# Appendix: The translational sum rule without the assumption of zero magnetic field

## Where the assumption enters

Consider nonrelativistic electrons of mass $m_e$, charge $-e$ and positions $\mathbf r_n$, with nuclei clamped at $\mathbf R_A$. Coordinates are space-fixed and units are SI. In the electronic Hamiltonian $H=T+U$, the potential $U$ is real, multiplicative, spin-independent and unchanged when all particles are shifted together. Let $|i\rangle$ and $|j\rangle$ be distinct, bound, nondegenerate singlet eigenstates, and define

$$\mathbf F^A_{ij}=\langle i|\nabla_A j\rangle,\qquad \mathbf S_{ij}=\sum_A\mathbf F^A_{ij},\qquad \mathbf D=\sum_n\mathbf r_n .$$

Differentiating the eigenvalue equation gives $\mathbf F^A_{ij}=\langle i|\nabla_AU|j\rangle/(E_j-E_i)$. Let $\mathbf K$ be an operator that commutes with $T$ and obeys $[U,\mathbf K]=i\hbar\sum_n\nabla_nU$. The invariance of $U$ then implies $\sum_A\nabla_AU=-\sum_n\nabla_nU=(i/\hbar)[H,\mathbf K]$, so

$$\mathbf S_{ij}=-\frac{i}{\hbar}\mathbf K_{ij}.\tag{1}$$

The mechanical momentum $\boldsymbol\Pi=(im_e/\hbar)[H,\mathbf D]$ has the elements

$$\boldsymbol\Pi_{ij}=\frac{im_e}{\hbar}(E_i-E_j)\mathbf D_{ij}.\tag{2}$$

In zero magnetic field the canonical momentum $\mathbf P_{\rm el}=\sum_n\mathbf p_n$ serves as both $\mathbf K$ and $\boldsymbol\Pi$. This identification is where the assumption enters, and it yields the sum rule

$$\mathbf S_{ij}=-\frac{i}{\hbar}\langle i|\mathbf P_{\rm el}|j\rangle=\frac{m_e}{\hbar^2}(E_i-E_j)\mathbf D_{ij}.\tag{3}$$

Rigid translation therefore couples dipole-connected states, including in a dissociation limit where the gap and $\mathbf D_{ij}$ stay nonzero.

## The rule in a uniform field

In a static uniform field $\mathbf B$, take $T=\sum_n\boldsymbol\pi_n^2/2m_e$ with $\boldsymbol\pi_n=\mathbf p_n+\tfrac12e\,\mathbf B\times\mathbf r_n$. The spin Zeeman term vanishes on singlets. Equation (2) holds with $\boldsymbol\Pi=\sum_n\boldsymbol\pi_n$, but $\boldsymbol\Pi$ no longer commutes with $T$. For each electron,

$$[\pi_\alpha,\pi_\beta]=-i\hbar e\,\epsilon_{\alpha\beta\gamma}B_\gamma=[\pi_\alpha,e(\mathbf B\times\mathbf r)_\beta],$$

with summation over $\gamma$. Hence $\boldsymbol\pi-e\mathbf B\times\mathbf r$ commutes with every component of $\boldsymbol\pi$, and the pseudomomentum

$$\mathbf K=\boldsymbol\Pi-e\,\mathbf B\times\mathbf D$$

meets both conditions behind Eq. (1). Combining Eqs. (1) and (2) gives

$$\mathbf S_{ij}=\frac{m_e}{\hbar^2}(E_i-E_j)\mathbf D_{ij}+\frac{ie}{\hbar}\,\mathbf B\times\mathbf D_{ij},\tag{4}$$

where energies and states are those in the field. For nuclei translating with velocity $\mathbf v$, the time-dependent Schrödinger equation contains the coupling $-i\hbar\,\mathbf v\cdot\mathbf S_{ij}$. The new term contributes $e(\mathbf v\times\mathbf B)\cdot\mathbf D_{ij}$ to it, which is the interaction of the dipole $-e\mathbf D$ with the motional electric field $\mathbf v\times\mathbf B$.

## The first correction

The field also changes the states in Eq. (4). The part of $H$ linear in the field is $H'=(e/2m_e)\mathbf B\cdot\mathbf L$, with $\mathbf L$ the electronic orbital angular momentum. Choose the zero-field states real. Then $H'$ is imaginary and Hermitian, its diagonal elements vanish, and the gap has no first-order shift. Nondegenerate perturbation theory gives the first-order change of the dipole element,

$$\mathbf D^{(1)}_{ij}=\sum_{k\ne i}\frac{H'_{ik}\mathbf D_{kj}}{E_i-E_k}+\sum_{k\ne j}\frac{\mathbf D_{ik}H'_{kj}}{E_j-E_k},$$

with zero-field quantities on the right and any continuum included in the sums. The first correction to Eq. (3) is thus

$$\mathbf S^{(1)}_{ij}=\frac{ie}{\hbar}\,\mathbf B\times\mathbf D^{(0)}_{ij}+\frac{m_e}{\hbar^2}(E_i-E_j)\mathbf D^{(1)}_{ij}.\tag{5}$$

Both terms are imaginary, whereas the zero-field coupling is real. For $\mathbf B\perp\mathbf D^{(0)}_{ij}$, the first, motional term has the relative magnitude $\hbar\omega_c/|E_i-E_j|$, where $\omega_c=eB/m_e$; the size of the dipole cancels. The second term describes state mixing and requires a model of the other states.

## Size for the N → V transition of ethylene

Take an excitation energy of 7.6 eV and a field of 10 T along $z$. As an assumed model, bind one electron harmonically to the nuclear centroid, with frequency $\omega_x$ along the C=C axis and $\omega_y$ along the perpendicular in-plane axis. The $z$ motion separates and stays in its ground state. N is represented by the ground state and V by one quantum along $x$, so that $\hbar\omega_x$ equals the given excitation energy. For $\hbar\omega_y$ we assume 10 eV.

With positions measured from the centroid, the Heisenberg equations are $\ddot x=-\omega_x^2x-\omega_c\dot y$ and $\ddot y=-\omega_y^2y+\omega_c\dot x$. The element $\mathbf D_{NV}$ varies as $\exp(-i\Omega t)$, with $\hbar\Omega=E_V-E_N$. Dropping the state labels,

$$(\omega_x^2-\Omega^2)D_x=i\Omega\omega_cD_y,\qquad(\omega_y^2-\Omega^2)D_y=-i\Omega\omega_cD_x .$$

Since $\omega_y>\omega_x$, the frequency $\Omega$ is the lower positive root of $(\omega_x^2-\Omega^2)(\omega_y^2-\Omega^2)=\Omega^2\omega_c^2$. Substitution in Eq. (4) gives $S_\alpha=-m_e\omega_\alpha^2D_\alpha/\hbar\Omega$ for $\alpha=x,y$, and so

$$\frac{S_y}{S_x}=-i\,\frac{\Omega\,\omega_c\,\omega_y^2}{\omega_x^2(\omega_y^2-\Omega^2)}.\tag{6}$$

For $\omega_c\ll\omega_y-\omega_x$, the first order in the field follows by setting $\Omega=\omega_x$:

$$\frac{S_y}{S_x}=-i\eta,\qquad \eta=\frac{\omega_c}{\omega_x}\left(1+\frac{\omega_x^2}{\omega_y^2-\omega_x^2}\right).\tag{7}$$

The two terms correspond, in order, to those of Eq. (5). At zero field $|D_x|=\sqrt{\hbar/2m_e\omega_x}$, and Eq. (3) gives $|\mathbf S^{(0)}|=\sqrt{m_e\omega_x/2\hbar}$.

| Quantity | Value |
|---|---|
| Cyclotron energy $\hbar\omega_c$ | 1.16 meV |
| Motional part of $\eta$ | 1.52 × 10⁻⁴ |
| State-mixing part of $\eta$ (model) | 2.08 × 10⁻⁴ |
| Total $\eta$ (model) | 3.61 × 10⁻⁴ |
| Magnitude of $\mathbf S^{(0)}$ (model) | 0.706 Å⁻¹ |
| Magnitude of $\mathbf S^{(1)}$ (model) | 2.55 × 10⁻⁴ Å⁻¹ |

Equations (6) and (7) differ by a relative amount of 5.9 × 10⁻⁸. The motional part is fixed by the given gap and field. The mixing part rests on the assumed $\omega_y$ and exceeds the motional part when $\omega_x<\omega_y<\sqrt2\,\omega_x$, as it does here.

The coupling ratio $\eta$ and its two parts are plotted against the assumed $\hbar\omega_y$, with $\hbar\omega_x$ fixed at 7.6 eV and $B$ at 10 T. The motional part stays at 1.52 × 10⁻⁴, while the mixing part rises steeply as $\omega_y$ approaches $\omega_x$. The two are equal at 10.7 eV, and for stiffer binding along $y$ the total falls toward the motional value.

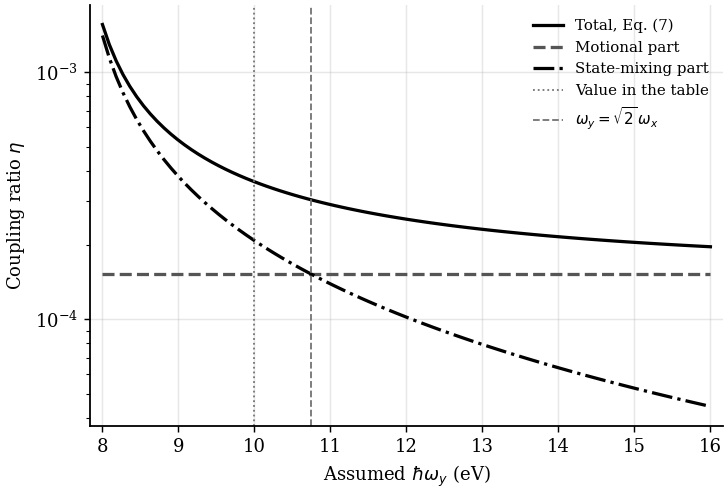

In the model, translation along $y$ leaves N and V uncoupled at zero field. At 10 T it couples them with a strength 3.61 × 10⁻⁴ times that of translation along the C=C axis at the same speed.